Does moving the dividing surface off a parabolic barrier top change the exact quantum rate?

QUESTION

I model a hydrogen atom hopping between two sites in a gate oxide by one coordinate x and the barrier V(x) = −½mω²x², with energies counted from the barrier top. My flux-flux correlation function changes when I move the dividing surface from x = 0 to x = s. Does the rate change too? Which combinations of temperature, barrier frequency and displacement matter, and how long must I integrate?

ANSWER

The rate does not change. The correlation function does, and so does the time needed to converge its integral.

**1. Why the surface drops out**

Take surfaces at s₁ and s₂, with step functions h_j = h(x − s_j) and fluxes

F_j = (i/ħ)[H, h_j] = [p δ(x − s_j) + δ(x − s_j) p]/(2m).

Between energy eigenstates,

⟨E|F₁ − F₂|E′⟩ = (i/ħ)(E − E′)⟨E|h₁ − h₂|E′⟩.

The function h₁ − h₂ vanishes outside the interval between the surfaces, so the last matrix element is finite and the right side is zero at E = E′. Define t_c = t − iħ/(2k_BT) and

C(t) = tr[F₁ exp(iHt_c*/ħ) F₂ exp(−iHt_c/ħ)].

Integrating over all t produces 2πħ δ(E − E′), so the integral contains on-shell elements alone. Hence neither surface affects

N(E) = 2π²ħ² tr[F₁ δ(E − H) F₂ δ(E − H)],
k Q_r = ½ ∫ C(t) dt = (1/2πħ) ∫ N(E) exp(−E/k_BT) dE.

Here k is the rate constant and Q_r the reactant partition function, with energies counted from the barrier top.

**2. Dimensional analysis**

The seven quantities m, ω, ħ, k_BT, s₁, s₂ and t involve three dimensions, which leaves four groups:

θ = ħω/(2k_BT), τ = ωt, X₁ = s₁/λ, X₂ = s₂/λ, with λ = √(ħ/mω).

The rate contains neither t nor the surfaces, so k Q_r = ω f(θ).

**3. The full time dependence**

For 0 < θ < π the kernel of exp(−iHt_c/ħ) is

K(x,y) = √[mω/(2πiħ sinh ωt_c)] exp{imω[(x² + y²) cosh ωt_c − 2xy]/(2ħ sinh ωt_c)}.

Putting the fluxes into the trace gives, at x = s₁ and y = s₂,

C = (ħ²/2m²) Re[K* ∂ₓ∂ᵧK − (∂ₓK*)(∂ᵧK)].

With D = sinh²τ + sin²θ = cosh²τ − cos²θ and

Φ = sinθ [2X₁X₂ coshτ − (X₁² + X₂²) cosθ]/D,

this becomes

C = (ω²/4π) D^(−1/2) e^Φ {sinθ coshτ/D − 2 sinh²τ (X₁coshτ − X₂cosθ)(X₂coshτ − X₁cosθ)/D²}.

The second term in braces equals (sinhτ/sinθ) dΦ/dτ, so C is a total derivative:

∫₀ᵗ C dt′ = [ω/(4π sinθ)] R(τ), R = (sinhτ/√D) e^Φ.

As τ → ∞, Φ → 0 and R → 1. Since C is even in t,

k Q_r = ω/(4π sinθ)

for every pair of surfaces. The function N(E) = 1/[1 + exp(−2πE/ħω)] reproduces this through the energy integral at every θ between 0 and π, and uniqueness of the two-sided Laplace transform identifies it as N(E).

From here on, unless two surfaces are named, s₁ = s₂ = s. With σ = mωs²/ħ,

Φ = 2σ sinθ/(coshτ + cosθ).

**4. Temperature: small θ and θ near π**

High temperature. Hold τ > 0 and ε = σθ = mω²s²/(2k_BT) fixed; ε is the potential drop at the surface in units of k_BT. With G = 1 + coshτ, expansion in θ gives

ln R = 2ε/G + θ²[−1/(2 sinh²τ) − ε/(3G) + ε/G²] + …
k Q_r = (k_BT/h)(1 + θ²/6 + …).

Letting τ → 0 after θ → 0 gives R → e^ε, the Boltzmann factor of classical transition-state theory at the displaced surface. Later times remove it.

Low temperature. With δ = π − θ → 0,

k Q_r = (ω/4π)(1/δ + δ/6 + …),
Φ(0) = 2σ tan(θ/2) = 4σ/δ − σδ/3 + ….

Both diverge at T_c = ħω/(2πk_B), so the model requires T > T_c.

**5. Time: short and long**

Short times:

R = (τ/sinθ) e^Φ(0) {1 + τ²[1/6 − 1/(2 sin²θ) − σ sinθ/(1 + cosθ)²] + …}.

The factor sinhτ/√D reaches 1/√2 at sinhτ = sinθ. For small θ this crossover is the thermal time ħ/(2k_BT).

Long times, for two surfaces:

R = 1 + 4X₁X₂ sinθ e^(−τ) + O(e^(−2τ)).

For a common displaced surface, the leading term reaches a tolerance η at

t_η ≈ (1/ω) ln(4σ sinθ/η).

In this estimate, doubling s adds 2 ln2/ω. If one surface sits at the top and the other at X, the e^(−τ) term vanishes:

R = 1 − (2 sin²θ + 2X² sin2θ) e^(−2τ) + ….

**6. Displacement: small and large σ**

For σ > 0, R overshoots 1 and then falls back. Setting C = 0 with c = coshτ* gives

2σ(c² − 1)(c − cosθ) = sinθ c(c + cosθ).

For θ ≤ π/2, the σ that solves this falls steadily from infinity to zero as c rises from 1, so R has one maximum.

Small σ at fixed θ. The maximum is late, with

c = sinθ/(2σ) + 2cosθ + ….

Put z = e^(−τ). To second order in σ and z together, R − 1 = 4σ sinθ z − 2 sin²θ z². Its maximum is at z = σ/sinθ, so

R_max = 1 + 2σ² + …,

and the overshoot scales as s⁴.

Large σ at fixed θ. The maximum is early. Maximising τ exp[−σ sinθ τ²/(1 + cosθ)²] gives

τ* ≈ (1 + cosθ)/√(2σ sinθ),
R_max ≈ (τ*/sinθ) exp[2σ tan(θ/2) − ½].

I place the crossover at Φ(0) = 1, that is

s× = λ √[½ cot(θ/2)].

For small θ this becomes ε = 1: the potential has dropped by k_BT.

**7. Numbers for the displaced surface**

Take m = 1.008 amu, T = 600 K and an assumed barrier quantum ħω = 100 meV. The results belong to this model. They are

λ = 0.204 Å
θ = 0.967
T_c = 185 K
s× = 0.199 Å
k Q_r = 1.47 × 10¹³ s⁻¹
k Q_r/(k_BT/h) = θ/sinθ = 1.17

Solving for the maximum and for the last time at which R − 1 = η = 0.01 gives:

s = 0.1 Å: σ = 0.241, R_max = 1.07 at 11.3 fs, settled at 28.6 fs
s = 0.2 Å: σ = 0.965, R_max = 1.74 at 6.66 fs, settled at 37.9 fs
s = 0.4 Å: σ = 3.86, R_max = 23.0 at 3.75 fs, settled at 47.1 fs

All three rows settle to the same k Q_r. For s = 0.2 Å the logarithmic estimate of the settling time is 37.9 fs. Moving one of the two surfaces back to the top, with the other left at 0.2 Å, shortens the settling time to 18.9 fs and leaves the rate unchanged.

The plot below shows R, the time integral of C relative to its long-time limit, on a logarithmic scale for two coincident surfaces at s, with m = 1.008 amu, T = 600 K and ħω = 100 meV held fixed. With the surfaces at the barrier top, R rises to 1 from below. Displaced surfaces make it overshoot, more strongly the larger s is, before it falls back to the same limit.

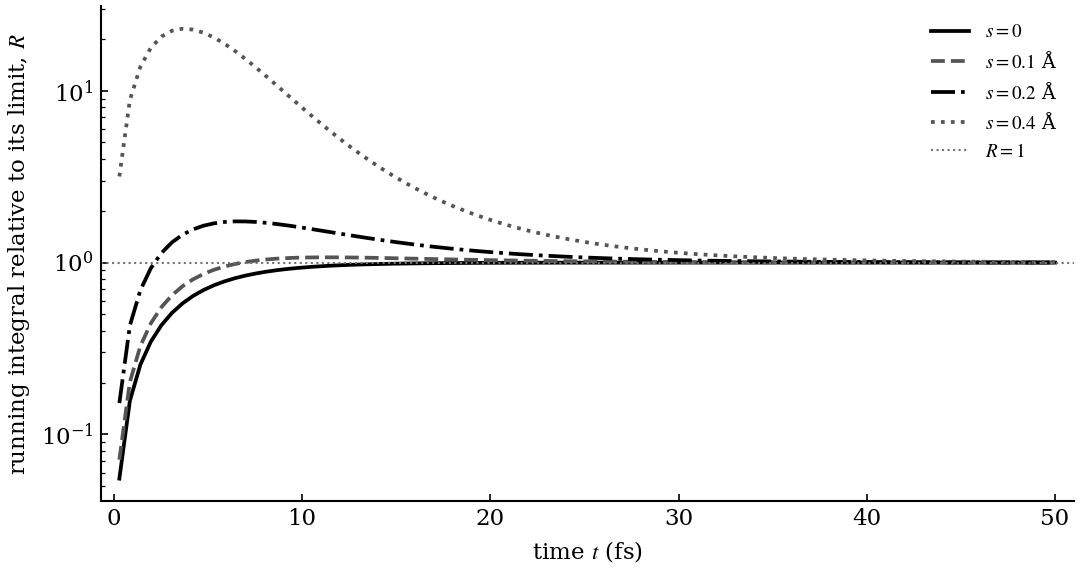

So integrate to t_η, not to the first maximum: stopping at the maximum for s = 0.4 Å would multiply the rate by 23.0.